\section{Redundant rotations and the closure of the CI space}

\subsection{Where closure enters}

Let the orbitals be real and orthonormal, and let the Hamiltonian $H$ and the CI coefficients be real. The excitation operators are $\hat E_{pq}=\sum_\tau a^\dagger_{p\tau}a_{q\tau}$, summed over the spin $\tau$. The CI space is defined by orbital occupations and includes configurations of every spatial symmetry; its projector is $P$, and $Q=1-P$. A rotation of orbitals $p$ and $q$ through an angle $\theta$ has the anti-Hermitian generator $K=\hat E_{pq}-\hat E_{qp}$. With the CI coefficients reoptimised, the energy is
\begin{equation}
E(\theta)=\min_{\Psi=P\Psi,\ \|\Psi\|=1}
\langle\Psi|e^{\theta K}He^{-\theta K}|\Psi\rangle .
\label{eq:energy}
\end{equation}
The rotation is redundant if a change of CI coefficients reproduces its effect. The assumption that secures this is closure: $K$ takes every state of the CI space into that space,
\begin{equation}
QKP=0 .
\label{eq:closure}
\end{equation}
The adjoint relation is $PKQ=0$, so $[P,K]=0$. Then $e^{-\theta K}$ maps the CI space onto itself, the minimum in Eq.~\eqref{eq:energy} runs over the same states at every angle, and $E(\theta)$ is constant.

A complete active space (CAS) has $n_i$ doubly occupied inactive orbitals, $n_v$ empty virtual orbitals, and all distributions of the remaining electrons over $n_a$ active orbitals. A rotation within one class preserves the electron number of each class and therefore obeys Eq.~\eqref{eq:closure}. Removing these rotations leaves
\begin{equation}
N_{\mathrm{rot}}=n_in_a+n_in_v+n_an_v
\label{eq:count}
\end{equation}
parameters. With symmetry blocking, $p$ and $q$ must belong to the same irreducible representation (irrep), and Eq.~\eqref{eq:count} is applied to each irrep and summed.

For the active--active pairs this argument uses the presence of all distributions. Restricted, generalised and occupation-restricted multiple active spaces (RAS, GAS, ORMAS) put bounds on the occupations of active subspaces. Closure survives within each subspace, but it fails for a rotation between subspaces that can carry a configuration across a bound.

\subsection{The correction without closure}

Let $\Psi$ now be the minimiser at $\theta=0$, with a nondegenerate eigenvalue $E_0$ of $H$ in the CI space. Put $A=H-E_0$ and define
\begin{equation}
|r\rangle=A|\Psi\rangle ,\qquad
|\xi\rangle=PK|\Psi\rangle ,\qquad
|\eta\rangle=QK|\Psi\rangle .
\end{equation}
The CI equations state that $P|r\rangle=0$, and the antisymmetry of $K$ gives $\langle\Psi|\xi\rangle=0$. We expand
\begin{equation}
e^{\theta K}He^{-\theta K}=H+\theta[K,H]+\tfrac12\theta^2[K,[K,H]]+\dots
\end{equation}
and apply Rayleigh--Schr\"odinger perturbation theory inside the CI space:
\begin{equation}
E(\theta)=E_0+g\theta+\tfrac12h\theta^2+O(\theta^3).
\end{equation}
The first order gives
\begin{equation}
g=\langle\Psi|[K,H]|\Psi\rangle=-2\langle r|\eta\rangle ,
\label{eq:grad}
\end{equation}
the overlap of the residual with the part of $K\Psi$ that leaves the space. The second order gives
\begin{equation}
\tfrac12h=\langle r|K|\xi+\eta\rangle+\langle\xi+\eta|A|\xi+\eta\rangle-\langle w|R|w\rangle .
\label{eq:raw}
\end{equation}
The first two terms come from the double commutator. In the third, $|w\rangle=P[K,H]|\Psi\rangle$, and $R$ is the inverse of $PAP$ on the part of the CI space orthogonal to $\Psi$ and zero elsewhere. Write
\begin{equation}
|w\rangle=-PA|\xi\rangle-|b\rangle ,\qquad
|b\rangle=PA|\eta\rangle-PK|r\rangle .
\end{equation}
Since $RPA|\xi\rangle=|\xi\rangle$,
\begin{equation}
\langle w|R|w\rangle=\langle\xi|A|\xi\rangle+2\langle\xi|A|\eta\rangle
+2\langle r|K|\xi\rangle+\langle b|R|b\rangle ,
\end{equation}
and Eq.~\eqref{eq:raw} reduces to
\begin{equation}
\tfrac12h=\langle\eta|A|\eta\rangle+\langle r|K|\eta-\xi\rangle-\langle b|R|b\rangle .
\label{eq:curv}
\end{equation}
Every term of Eqs.~\eqref{eq:grad} and \eqref{eq:curv} contains $QKP$ or its adjoint, so closure makes both vanish. Without closure, and for $h>0$, the quadratic expansion has its minimum at $\theta=-g/h$, lower than $E_0$ by $g^2/2h$.

\subsection{Nitrogen in $D_{2h}$}

Place N$_2$ along $z$, with three $s$ shells, two $p$ shells and one five-component $d$ shell on each atom, or 28 orbitals in all. For CAS(6,6) take the four combinations of $1s$ and $2s$ as inactive and the six combinations of $2p$ as active. The numbers of orbitals in each irrep are:
\begin{center}
\begin{tabular}{lccc}
\hline
irrep & $n_i$ & $n_a$ & $n_v$\\
\hline
$a_g$, $b_{1u}$ & 2 & 1 & 4\\
$b_{3u}$, $b_{2u}$, $b_{2g}$, $b_{3g}$ & 0 & 1 & 2\\
$b_{1g}$, $a_u$ & 0 & 0 & 1\\
\hline
\end{tabular}
\end{center}
Equation~\eqref{eq:count} gives 204 parameters without symmetry and 36 with blocking.

Now drop closure by allowing at most two electrons in the antibonding orbitals. This is a RAS with the bonding orbitals $a_g$, $b_{3u}$, $b_{2u}$ in RAS1, the antibonding orbitals $b_{1u}$, $b_{2g}$, $b_{3g}$ in RAS3, and no RAS2. The nine rotations between RAS1 and RAS3 violate Eq.~\eqref{eq:closure}.

The nondegenerate state $\Psi$ belongs to a one-dimensional irrep, and $[K,H]$ transforms as the product of the irreps of $p$ and $q$. Hence $g$ vanishes when these irreps differ. The six active orbitals lie in six different irreps, so $g=0$ for every active--active pair, and the blocked calculation keeps its 36 parameters. The first correction is the term $\tfrac12h\theta^2$, along rotations that break the symmetry.

\subsection{The curvature in a three-bond model}

To evaluate $h$, fix the inactive and virtual orbitals and model the active space by three uncoupled two-site Hubbard bonds, $k=\sigma,x,y$. Each has two orthonormal site orbitals, a hopping element $-t_k$ and an on-site repulsion $U$. We assume $t_\sigma=6$~eV, $t_x=t_y=3$~eV and $U=6$~eV; the energies below are those of this model.

Denote the bonding and antibonding orbitals of bond $k$ by $k$ and $\bar k$, and consider the three rotations $K_j=\hat E_{\bar jj}-\hat E_{j\bar j}$, each of symmetry $B_{1u}$. The operators $H$, $P$ and $K_j$ conserve the electron number and spin of every bond, and we work in the sector where each bond is a two-electron singlet. A bond then has three states: $G$ with both electrons bonding, $S=\hat E_{\bar kk}G/\sqrt2$, and $D=\hat E_{\bar kk}^2G/2$. In this order, with energies measured from that of $G$,
\begin{equation}
H_k=\begin{pmatrix}0&0&X\\0&s_k&0\\X&0&\Delta_k\end{pmatrix},\qquad
K_k=\sqrt2\begin{pmatrix}0&-1&0\\1&0&-1\\0&1&0\end{pmatrix},
\end{equation}
where $X=U/2$, $\Delta_k=4t_k$ and $s_k=\Delta_k/2+X$. The CAS contains all products of bond states, so its energy at every angle is
\begin{equation}
E_{\mathrm{CAS}}=\sum_k\Bigl(\tfrac12\Delta_k-\sqrt{\tfrac14\Delta_k^2+X^2}\Bigr).
\label{eq:cas}
\end{equation}

Label a product by the bonds that are not in $G$. The RAS retains ten products: $|0\rangle$, $|S_k\rangle$, $|S_kS_l\rangle$ and $|D_k\rangle$. Those containing $S$ are uncoupled within the RAS and have positive energies. The lowest state is therefore
\begin{equation}
|\Psi\rangle=C\Bigl(|0\rangle+\sum_ka_k|D_k\rangle\Bigr),\qquad
a_k=-\frac{X}{\Delta_k-E_0},\qquad
E_0=X\sum_ka_k ,
\label{eq:ras}
\end{equation}
with $E_0$ the negative root and $C^{-2}=1+\sum_ka_k^2$. Acting with $A$ and $K_j$ gives
\begin{align}
|r\rangle&=CX\sum_{k<l}(a_k+a_l)|D_kD_l\rangle ,\\
|\xi\rangle&=\sqrt2\,C(1-a_j)|S_j\rangle ,\\
|\eta\rangle&=\sqrt2\,C\sum_{l\ne j}a_l|S_jD_l\rangle .
\end{align}
The residual consists of quadruple excitations and $\eta$ of triple excitations, which confirms $g=0$. Define the sums over the other two bonds, $\varepsilon_j=X\sum_{l\ne j}a_l$ and $W_j=\sum_{l\ne j}a_l^2$. Using $a_l(\Delta_l-E_0)=-X$, we find
\begin{align}
\langle\eta|A|\eta\rangle&=2C^2(s_jW_j-\varepsilon_j),\\
\langle r|K_j|\eta-\xi\rangle&=2C^2(XW_j+a_j\varepsilon_j),\\
|b\rangle&=\sqrt2\,C\varepsilon_j|S_j\rangle .
\end{align}
Here $K_j\xi$ lies inside the RAS and does not overlap $r$, while $K_jr$ lies outside it and does not contribute to $b$. Since $R|S_j\rangle=|S_j\rangle/(s_j-E_0)$, Eq.~\eqref{eq:curv} becomes
\begin{equation}
h_j=4C^2\Bigl[(s_j+X)W_j-(1-a_j)\varepsilon_j-\frac{\varepsilon_j^2}{s_j-E_0}\Bigr].
\label{eq:hj}
\end{equation}
All $a_k$ are negative, and $0<-\varepsilon_j<-E_0<s_j-E_0$. The positive second term thus outweighs the third, and $h_j>0$: the symmetric orbitals are a local minimum along each of the three rotations.

\subsection{Size of the correction}

Expanding Eqs.~\eqref{eq:cas}, \eqref{eq:ras} and \eqref{eq:hj} for small $X$ gives
\begin{align}
h_j&=2X^2\sum_{l\ne j}\frac{2\Delta_l+\Delta_j}{\Delta_l^2}+O(X^3),\\
E_0-E_{\mathrm{CAS}}&=X^4\sum_k\sum_{l\ne k}\frac{1}{\Delta_k\Delta_l^2}+O(X^6).
\end{align}
The loss of invariance appears at second order in $X$ and the truncation error at fourth, in line with the coefficients of $\eta$ being of order $X$ and those of $r$ of order $X^2$.

With the assumed parameters, the unexpanded formulas give $E_{\mathrm{CAS}}=-1.786$~eV and $E_0=-1.668$~eV, a truncation error of 118~meV. The table lists the curvatures and the energy shifts at $\theta=0.1$~rad. Its last row comes from diagonalising the rotated Hamiltonian among the ten RAS products.
\begin{center}
\begin{tabular}{lcc}
\hline
 & $j=\sigma$ & $j=x$ or $y$\\
\hline
$a_j$ & $-0.117$ & $-0.219$\\
$\varepsilon_j$ (eV) & $-1.32$ & $-1.01$\\
$h_j$ (eV/rad$^2$) & $11.2$ & $6.76$\\
$\tfrac12h_j\theta^2$ (meV) & $55.9$ & $33.8$\\
$E(\theta)-E_0$ (meV) & $54.4$ & $33.2$\\
\hline
\end{tabular}
\end{center}
A rotation that leaves the CAS energy unchanged thus raises the model's RAS energy, at this angle, by 46\% of the truncation error for the $\sigma$ pair and by 28\% for a $\pi$ pair. These rotations are nonredundant in the RAS although their gradients vanish, and $D_{2h}$ blocking holds each of them at the local minimum $\theta=0$.

Diagonalising the rotated Hamiltonian among the ten RAS products at each angle tests the expansion $E_0+\tfrac12h_j\theta^2$ with the curvature of Eq.~\eqref{eq:hj}; the figure shows both, measured from $E_{\mathrm{CAS}}$, for $t_\sigma=6$~eV, $t_x=t_y=3$~eV and $U=6$~eV. The CAS energy is the same at every angle, whereas the RAS energy lies 118~meV above it at $\theta=0$ and rises on both sides, faster for the $\sigma$ pair than for a $\pi$ pair. The second-order curves follow this rise at small angles and overestimate it at larger ones.

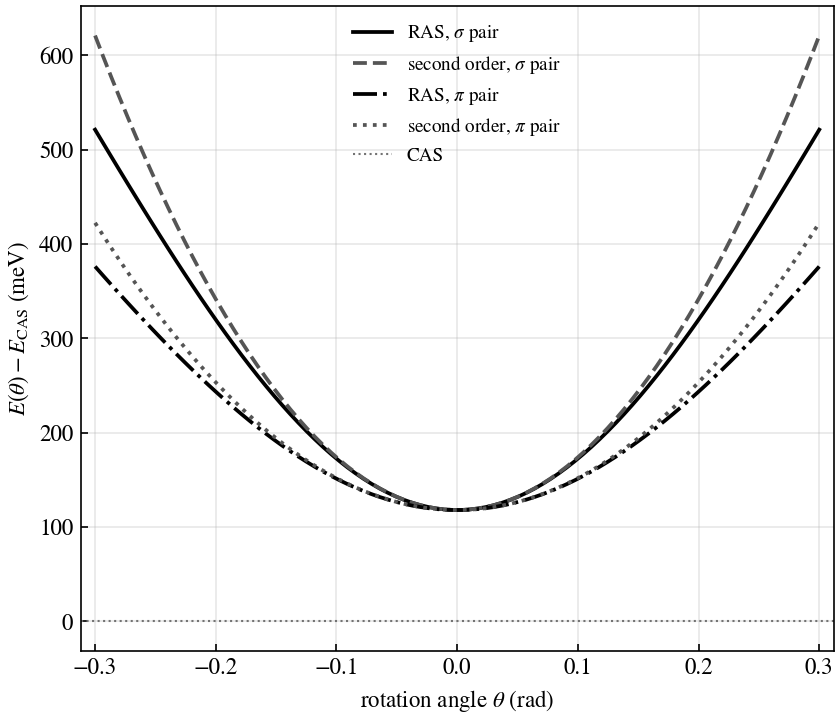

